Dear Clara,

Ideal electrodes screen a ferroelectric film without any voltage drop inside the metal. If that assumption is dropped, the transition temperature of the film acquires a second shift proportional to $1/L$, the same power of the thickness $L$ as the surface effect you want to extract. I derive it here for a memory capacitor with a BiFeO$_3$ (001) film treated as uniaxial, and then put numbers into a model of that film.

\textbf{Premises and conventions.} The film fills $0<z<L$ between two identical metal electrodes joined by a wire. Its polarisation $P(z)$ points along the (001) normal and depends on $z$ alone, so lateral domains are excluded. The film is a continuum and an insulator, with no free charge inside it or fixed charge at its faces. In SI units the displacement is $D=\varepsilon_0\varepsilon_b E+P$, where $E$ is the total field and $\varepsilon_b$ the background permittivity that is not contained in $P$. The non-electrostatic free energy per area is
\begin{equation}
\int_0^L\!\Big[\frac{\alpha}{2}P^2+\frac{b}{4}P^4+\frac{g}{2}P'^2\Big]dz
+\frac{g}{2\delta}\big[P(0)^2+P(L)^2\big],
\label{eq:landau}
\end{equation}
with $b>0$, $g>0$ and extrapolation length $\delta\ge 0$. The case $\delta=0$ means $P=0$ at both faces. Clamping by the substrate is taken to be independent of thickness and is included in $\alpha$. I abbreviate
\begin{equation}
\kappa=\frac{1}{\varepsilon_0\varepsilon_b},\qquad
\xi_0=\sqrt{\varepsilon_0\varepsilon_b\,g},\qquad
\langle P\rangle=\frac1L\int_0^L P\,dz .
\end{equation}

\textbf{Where the assumption enters.} Gauss's law makes $D$ uniform across the film, whatever the electrodes are. The wire makes the total voltage between the distant ends of the two electrodes zero. If the electrodes are ideal, the whole voltage lies across the film, so $\int_0^L E\,dz=0$. Inserting $E=\kappa(D-P)$ gives $D=\langle P\rangle$ and
\begin{equation}
E=-\frac{P-\langle P\rangle}{\varepsilon_0\varepsilon_b}.
\label{eq:ideal}
\end{equation}
The ideal electrode is used in this one step. With it, the transition for $L\gg\xi_0$ lies at
\begin{equation}
\alpha_c\simeq-\frac{2g}{L(\delta+\xi_0)},
\label{eq:kb}
\end{equation}
which follows below as a special case.

\textbf{Electrodes with a screening length.} Let each electrode screen linearly. Its potential $\varphi$, measured from the depth of the metal, then obeys $\varphi''=\varphi/\lambda^2$, with screening length $\lambda$ and lattice permittivity $\varepsilon_e$. The electrodes are much thicker than $\lambda$, so the field decays exponentially from the interface. Continuity of $D$ fixes its value there at $D/(\varepsilon_0\varepsilon_e)$. Each electrode therefore takes up the voltage
\begin{equation}
\int_0^\infty\frac{D}{\varepsilon_0\varepsilon_e}\,e^{-x/\lambda}\,dx
=\frac{\lambda D}{\varepsilon_0\varepsilon_e},
\end{equation}
where $x$ is the distance from the interface. Both drops have the sign of $D$, and the short-circuit condition becomes
\begin{equation}
\kappa L\,(D-\langle P\rangle)+\frac{2\lambda D}{\varepsilon_0\varepsilon_e}=0 .
\label{eq:short}
\end{equation}
Its solution is
\begin{equation}
D=\theta\langle P\rangle,\qquad
\theta=\frac{L}{L+\ell},\qquad
\ell=\frac{2\varepsilon_b\lambda}{\varepsilon_e},
\label{eq:theta}
\end{equation}
and the field in the film is
\begin{equation}
E=-\frac{P-\theta\langle P\rangle}{\varepsilon_0\varepsilon_b}.
\label{eq:field}
\end{equation}
For $\lambda\to0$ one has $\theta\to1$, and \eqref{eq:ideal} returns. For $\lambda>0$ the electrodes compensate less than the full mean polarisation, and a uniform $P$ now feels a field opposed to it.

\textbf{The energy that decides stability.} The field energy of the film is $\frac{1}{2\kappa}\int_0^L E^2dz$. In each electrode the field energy and the energy of the compressed screening charge are equal, and together they give $\lambda D^2/(2\varepsilon_0\varepsilon_e)$. Adding the film and both electrodes, and using \eqref{eq:theta}, I find
\begin{equation}
F_{\rm el}=\frac{\kappa}{2}\Big[\int_0^L P^2dz-\theta L\langle P\rangle^2\Big].
\end{equation}
With $a=\alpha+\kappa$, the part of the total energy quadratic in $P$ is
\begin{equation}
F_2=\frac12\int_0^L\!\big[aP^2+gP'^2\big]dz
+\frac{g}{2\delta}\big[P(0)^2+P(L)^2\big]
-\frac{\kappa\theta L}{2}\langle P\rangle^2 .
\label{eq:f2}
\end{equation}
For $a>0$ the last term is the one negative term, and it depends on $P$ through the mean alone. I therefore minimise the rest at fixed $\langle P\rangle$. With a Lagrange multiplier $\Lambda$ this gives
\begin{equation}
aP-gP''=\Lambda,\qquad P'(0)=\frac{P(0)}{\delta},\qquad P'(L)=-\frac{P(L)}{\delta}.
\label{eq:ode}
\end{equation}
Let $\xi=\sqrt{g/a}$ and measure $x=z-L/2$ from the middle of the film. The solution is
\begin{equation}
P=\frac{\Lambda}{a}\left[1-\frac{\cosh(x/\xi)}
{\cosh(L/2\xi)+(\delta/\xi)\sinh(L/2\xi)}\right].
\label{eq:profile}
\end{equation}
The polarisation is thus reduced in a layer of width $\xi$ at each face. Averaging over the film gives
\begin{equation}
\langle P\rangle=\frac{\Lambda}{a}(1-S),\qquad
S=\frac{2\xi^2}{L\,[\delta+\xi\coth(L/2\xi)]}.
\label{eq:S}
\end{equation}
Multiplying \eqref{eq:ode} by $P$ and integrating by parts shows that the minimum equals $\frac12\Lambda L\langle P\rangle$. Hence
\begin{equation}
\min F_2=\frac{L\langle P\rangle^2}{2}\,(K-\kappa\theta),\qquad K=\frac{a}{1-S}.
\label{eq:K}
\end{equation}
The unpolarised film is stable against every profile $P(z)$ as long as $K>\kappa\theta$. The energy of any fixed profile grows with $a$, so $K$ grows with $a$ too, and cooling meets at most one threshold with $a>0$. At $a=\kappa\theta$ the film is stable because $S>0$. As $a\to0$, $K$ tends to $12g/[L(L+6\delta)]$. If this is smaller than $\kappa\theta$, which holds for every film calculated below, the threshold exists and lies between these two values of $a$.

The positive quartic term makes the onset continuous. Just below threshold $F_2\ge-\frac12(\alpha_c-\alpha)\int_0^L P^2dz$, while the Cauchy--Schwarz inequality bounds the quartic energy from below by $\frac{b}{4L}\big(\int_0^L P^2dz\big)^2$. A state with energy no higher than that of $P=0$ must then have $\langle P^2\rangle\le 2(\alpha_c-\alpha)/b$, which vanishes at the threshold.

\textbf{The first correction.} Setting $K=\kappa\theta$ in \eqref{eq:K} gives
\begin{equation}
\alpha_c=-\kappa\,\frac{\ell}{L+\ell}-\kappa\,\frac{L}{L+\ell}\,S .
\label{eq:full}
\end{equation}
This is still an implicit equation, because $\xi$ in $S$ contains $\alpha_c$. Now let $L\gg\xi_0$ and $L\gg\ell$. Then $|\alpha_c|\ll\kappa$, so that $\xi\simeq\xi_0$ and $\coth(L/2\xi)\simeq1$. With $\kappa\xi_0^2=g$ and $\kappa\ell=2\lambda/(\varepsilon_0\varepsilon_e)$, the leading order is
\begin{equation}
\alpha_c\simeq-\frac{2}{L}\left[\frac{g}{\delta+\xi_0}
+\frac{\lambda}{\varepsilon_0\varepsilon_e}\right].
\label{eq:first}
\end{equation}
The first term is the ideal-electrode result \eqref{eq:kb}. The second is the correction. It contains neither $g$ nor $\delta$, and it would be there if the surfaces did not disturb the polarisation at all.

A short check explains the second term. By \eqref{eq:field} the mean field in the film is $-\kappa(1-\theta)\langle P\rangle$, which to leading order is $-2\lambda\langle P\rangle/(\varepsilon_0\varepsilon_eL)$. The linear relation $E=\alpha P$ for a uniform film then moves the threshold by exactly the second term of \eqref{eq:first}. With ideal electrodes the mean field vanishes. There the interior still has a field opposed to $P$, balanced by fields of the other sign near the faces, and this is what produces the first term.

The ratio of the correction to the ideal shift is
\begin{equation}
R=\frac{\lambda(\delta+\xi_0)}{\varepsilon_0\varepsilon_e\,g}
=\frac{\varepsilon_b\lambda}{\varepsilon_e}\,\frac{\delta+\xi_0}{\xi_0^2}.
\label{eq:R}
\end{equation}
The thickness has dropped out, so a thicker film does not make the electrodes more ideal in this comparison. The ratio grows with $\delta$, because a larger $\delta$ weakens the surface effect and leaves the electrode term unchanged.

For $\delta=0$ the next order is also compact. With $s=2\xi_0/L$ and $t=\ell/L$, expanding \eqref{eq:full} gives
\begin{equation}
\alpha_c=-\kappa\,(s+t)\Big(1+\frac{s}{2}-t\Big)+\dots ,
\label{eq:second}
\end{equation}
where the dots stand for terms of third order in $s$ and $t$.

\textbf{Size in the model film.} All material parameters here are assumed, so the results belong to a uniaxial model of a BiFeO$_3$ (001) capacitor and not to the measured compound. I assume $\varepsilon_b=10$, $g=0.1$ V\,nm\,m$^2$/C, $\lambda=0.05$ nm and $\varepsilon_e=5$. These give $\xi_0=0.0941$ nm, $\ell=0.200$ nm and $\kappa=11.3$ V\,m$^2$/(nm\,C). The continuum premise is thus applied down to the length $\xi_0$. To express the shift in kelvin I take $\alpha=(T-T_0)/(\varepsilon_0C)$, with an assumed Curie constant $C=100000$ K and all other parameters independent of temperature. Equation \eqref{eq:first} becomes
\begin{equation}
T_0-T_c\simeq\frac{B}{L},\qquad
B=2C\left[\frac{\varepsilon_0g}{\delta+\xi_0}+\frac{\lambda}{\varepsilon_e}\right].
\label{eq:B}
\end{equation}

Take first $\delta=0$, the strongest surface suppression allowed by the premises. The table lists the downward shifts $T_0-T_c$ in kelvin. The last column comes from the numerical solution of \eqref{eq:full}.

\begin{center}
\begin{tabular}{ccccc}
$L$ (nm) & ideal term & electrode term & sum & full solution\\ \hline
10 & 188 & 200 & 388 & 384\\
20 & 94.1 & 100 & 194 & 193\\
40 & 47.0 & 50.0 & 97.0 & 96.8
\end{tabular}
\end{center}

The ratio is $R=1.06$ in every row: the correction exceeds the result that it corrects. The expansion is nevertheless under control, because its small quantities are $\xi_0/L$ and $\ell/L$, not $R$. The sum agrees with the full solution to within 2 percent at all three thicknesses.

With an assumed $\delta=0.4$ nm instead, the ideal term at $L=20$ nm falls to 17.9 K. The electrode term stays at 100 K, and the ratio rises to $R=5.58$. The full solution gives a total shift of 117 K.

To hold the correction below one tenth of the ideal shift at $\delta=0$, equation \eqref{eq:R} requires $\lambda<\varepsilon_e\xi_0/(10\,\varepsilon_b)$. For the assumed permittivities and $g$ this is 4.70 pm, smaller than the assumed screening length.

\textbf{What this means for your thickness series.} A plot of $T_c$ against $1/L$ gives the sum $B$ in \eqref{eq:B}, and no choice of thicknesses separates its two terms at this order. There is, however, a test of the ideal-electrode reading. With $\lambda=0$ and $\delta\ge0$, the slope cannot exceed its value at $\delta=0$,
\begin{equation}
B_{\max}=\frac{2C\xi_0}{\varepsilon_b}.
\label{eq:bound}
\end{equation}
In the model this bound is 1880 K\,nm. The film with $\delta=0.4$ nm and screening electrodes has $B=2360$ K\,nm, which is above the bound. An analysis with ideal electrodes would find no admissible $\delta$ for it, although its surfaces are described by a perfectly admissible one.

The extrapolation length $\delta$ is varied in the figure, which shows the slope $B$ of \eqref{eq:B} for screening and for ideal electrodes, with $\varepsilon_b=10$, $g=0.1$ V\,nm\,m$^2$/C, $C=100000$ K and, for the screening electrodes, $\lambda=0.05$ nm and $\varepsilon_e=5$ held fixed. The ideal curve starts at the bound $B_{\max}$ and falls away from it as $\delta$ grows. The curve with screening lies higher by the constant electrode term of 2000 K\,nm and stays above the bound over the whole range shown.

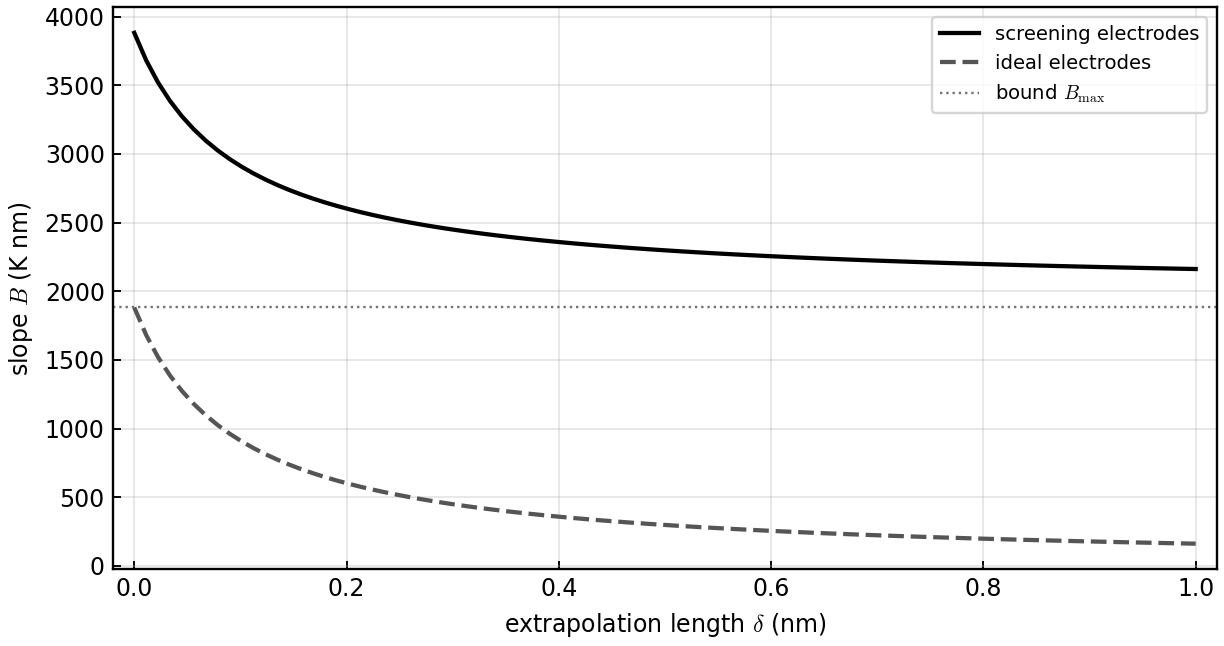

A second electrode metal gives the difference of the two electrode terms if $g$, $\delta$, $\varepsilon_b$, $C$ and the clamping stay the same. The surface term then cancels in the difference of the two slopes,
\begin{equation}
B_1-B_2=2C\left(\frac{\lambda_1}{\varepsilon_{e1}}-\frac{\lambda_2}{\varepsilon_{e2}}\right),
\end{equation}
where each capacitor has two identical electrodes of its own metal. If $\lambda/\varepsilon_e$ is known for one of them, subtracting $2C\lambda/\varepsilon_e$ from its slope leaves $2C\varepsilon_0g/(\delta+\xi_0)$, and from this $\delta$ follows once $g$, $\varepsilon_b$ and $C$ are known.

Yours,

Martin